# Back-surface supersaturation through a membrane

> In steady state without bulk recombination, a front excess $E_f$ of self-interstitials produces across a membrane of thickness $L$ the back excess
> $$E_b=\frac{E_f}{1+k_bL/D}.$$
> With $L$ known, the ratio $E_f/E_b$ gives the back-surface recombination length $D/k_b$.

**"excess".** Let $C(x)$ be the self-interstitial concentration at depth $x$, with the oxidising front face at $x=0$ and the nitride-capped back face at $x=L$. Let $C^*$ be the equilibrium concentration. The temperature and the material are taken as uniform, so $C^*$ is the same at both faces. The excess is
$$E(x)=C(x)-C^*,\qquad E_f=E(0),\qquad E_b=E(L).$$
The supersaturation ratio is $S=C/C^*$, so $E=C^*(S-1)$. A ratio of excesses is therefore
$$r\equiv\frac{E_f}{E_b}=\frac{S_f-1}{S_b-1},$$
and $C^*$ cancels from it. It differs from $S_f/S_b$ whenever $S_f\neq S_b$.

**"a front excess".** The model takes oxidation to hold $C(0)$ at a constant value above $C^*$. Here $C(0)$ is the concentration in the semiconductor just below the oxide. Thus $E_f>0$ is a boundary value, and the injected flux follows from the solution. The thickness $L$ is treated as constant during the oxidation.

**"$k_b$".** The back face captures interstitials at sites whose number stays fixed. Capture is first order, with rate $k_bC(L)$ per unit area, where $k_b>0$ has the dimension of a velocity. The sites also emit interstitials at a rate independent of $C(L)$. At equilibrium, detailed balance makes emission equal to capture, so the emission rate is $k_bC^*$. The net loss per unit area is
$$k_bC(L)-k_bC^*=k_bE_b.$$
This step needs no small excess; it needs first-order capture and fixed sites. The nitride cap is taken to be inert: it does not grow, and all exchange of interstitials at the back face is contained in this rate law.

**"steady state without bulk recombination".** Let $J$ be the flux counted positive from front to back. With a uniform diffusivity $D$ independent of concentration, Fick's law gives
$$J=-D\frac{dC}{dx}=-D\frac{dE}{dx},$$
because $C^*$ is uniform. In steady state, a slab between two depths stores nothing more. Without bulk recombination or generation it also loses and creates nothing. The flux entering it equals the flux leaving it, so $J$ is the same at every depth. Integration from the front gives
$$E(x)=E_f-\frac{J}{D}x,\qquad E_b=E_f-\frac{JL}{D}.$$

**"produces the back excess".** The flux arriving at the back face must equal the net loss there:
$$J=k_bE_b.$$
Insertion into the previous line yields
$$E_b=E_f-\frac{k_bL}{D}E_b
\quad\Longrightarrow\quad
E_b\left(1+\frac{k_bL}{D}\right)=E_f,$$
which is the stated result. The flux is then
$$J=\frac{E_f}{L/D+1/k_b}.$$
The membrane and its back face thus act as two resistances in series, $L/D$ and $1/k_b$.

**"recombination length".** Define $\ell=D/k_b$. The result and its inversion are
$$r=1+\frac{L}{\ell},\qquad \ell=\frac{L}{r-1}.$$
The length has a geometrical meaning. Substituting $J$ into the profile gives
$$E(x)=E_f\,\frac{L+\ell-x}{L+\ell}.$$
Continued as a straight line beyond the back face, the excess reaches zero at a distance $\ell$ behind it. The ratio fixes the quotient $D/k_b$; any common factor in $D$ and $k_b$ cancels. A value of $k_b$ therefore requires a separate value of $D$.

**"the ratio gives", when supersaturations are read.** Suppose $S_f/S_b$ is put in place of $r$, with $S_f>S_b>1$. The inferred length becomes
$$\ell'=\frac{L}{S_f/S_b-1}=\frac{LS_b}{S_f-S_b},
\qquad\text{whereas}\qquad
\ell=\frac{L(S_b-1)}{S_f-S_b}.$$
The substitution overstates the length by the factor $S_b/(S_b-1)$.

**"the ratio gives", when the reading is uncertain.** Differentiating $\ell=L/(r-1)$ at fixed $L$ gives
$$\frac{d\ell}{\ell}=-\frac{r}{r-1}\frac{dr}{r}
=-\left(1+\frac{\ell}{L}\right)\frac{dr}{r}.$$
To first order, a relative error in $r$ is multiplied by $1+\ell/L$. A weakly recombining back face has a large $\ell$, so its length is the more sensitive to the reading.

**"without bulk recombination", as a testable premise.** Add a linear bulk loss $E/\tau$ per unit volume and time, and put $\lambda=\sqrt{D\tau}$. The steady balance becomes $E''=E/\lambda^2$. In terms of the distance $y=L-x$ from the back face, the boundary condition is $dE/dy=E_b/\ell$ at $y=0$. The solution is
$$E=E_b\left[\cosh\frac{y}{\lambda}+\frac{\lambda}{\ell}\sinh\frac{y}{\lambda}\right].$$
Setting $y=L$ gives $r$, and the power series of the two functions give
$$\frac{r-1}{L}=\frac1\ell+\frac{L}{2\lambda^2}+\frac{L^2}{6\ell\lambda^2}+\cdots,$$
with all further terms positive. Two consequences follow:

- With such a loss present, $L/(r-1)$ is smaller than the true $\ell$.
- For membranes of different thickness but equal $\ell$ and $\lambda$, $(r-1)/L$ grows with $L$. Without the loss, it is independent of $L$.

Without bulk loss $\ell(r-1)/L$ stays at 1 for every thickness, whereas with loss it rises with $L/\ell$, more steeply for $\lambda=\ell$ than for $\lambda=2\ell$. The plot shows this quantity against $L/\ell$, with $\ell$ and $\lambda$ held fixed along each curve. The curves come together for thin membranes, so the test needs membranes thick enough to separate them.

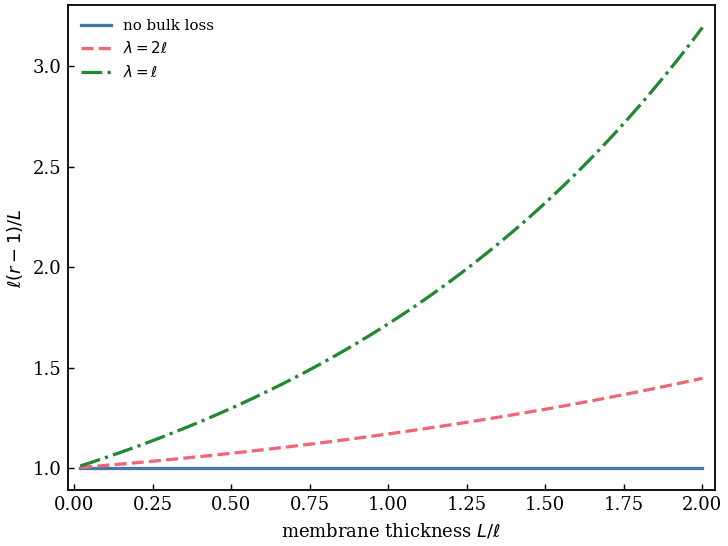

**"steady state", as a matter of time.** Return to zero bulk loss, and let $u(x,t)$ be the deviation of the excess from its steady profile. It obeys
$$\frac{\partial u}{\partial t}=D\frac{\partial^2u}{\partial x^2},\qquad u(0,t)=0,\qquad D\frac{\partial u}{\partial x}\bigg|_{L}=-k_bu(L,t).$$
By Sturm–Liouville theory, $u$ is a sum of modes $\varphi(x)e^{-\gamma t}$ with real $\gamma$ and $-D\varphi''=\gamma\varphi$. Multiplication by $\varphi$ and integration by parts give
$$\gamma\int_0^L\varphi^2dx=D\int_0^L\varphi'^2dx+k_b\varphi(L)^2>0.$$
Hence $\gamma>0$, and the condition at the front selects $\varphi=\sin(qx/L)$ with $\gamma=Dq^2/L^2$ and $q>0$. The back condition requires
$$q\cos q=-\frac{L}{\ell}\sin q.$$
For $0<q\le\pi/2$ the left side is nonnegative and the right side negative, so no root lies there. Every mode therefore has $q>\pi/2$, and after a time $t$ its amplitude has fallen below the fraction
$$\exp\left(-\frac{\pi^2Dt}{4L^2}\right)$$
of its initial value.

**A numerical case.** Consider a model silicon membrane, 20 µm thick, with an oxidising front face and an inert nitride cap on the back. The stipulated readings are $S_f=$ 12 and $S_b=$ 9, taken after 15000 s of oxidation. The interstitial diffusivity is assumed to be 10⁻⁹ cm²/s.

First, the time. The bound above gives a remaining fraction below 9.6 × 10⁻⁵ for every mode. The deviation is dropped, and the readings are treated as steady.

Next, the ratio of excesses:
$$r=\frac{S_f-1}{S_b-1},$$
which equals 1.375. The recombination length follows from $\ell=L/(r-1)$ as 53.3 µm. It exceeds the membrane thickness. With the assumed diffusivity, $k_b=D/\ell$ is 1.88 × 10⁻⁷ cm/s.

If $r$ carries a relative uncertainty of 2 %, the factor $1+\ell/L$, here 3.67, turns it to first order into an uncertainty of 7.3 % in $\ell$. Using $S_f/S_b$ instead of the ratio of excesses would have given 60 µm. These lengths and the value of $k_b$ belong to the model membrane.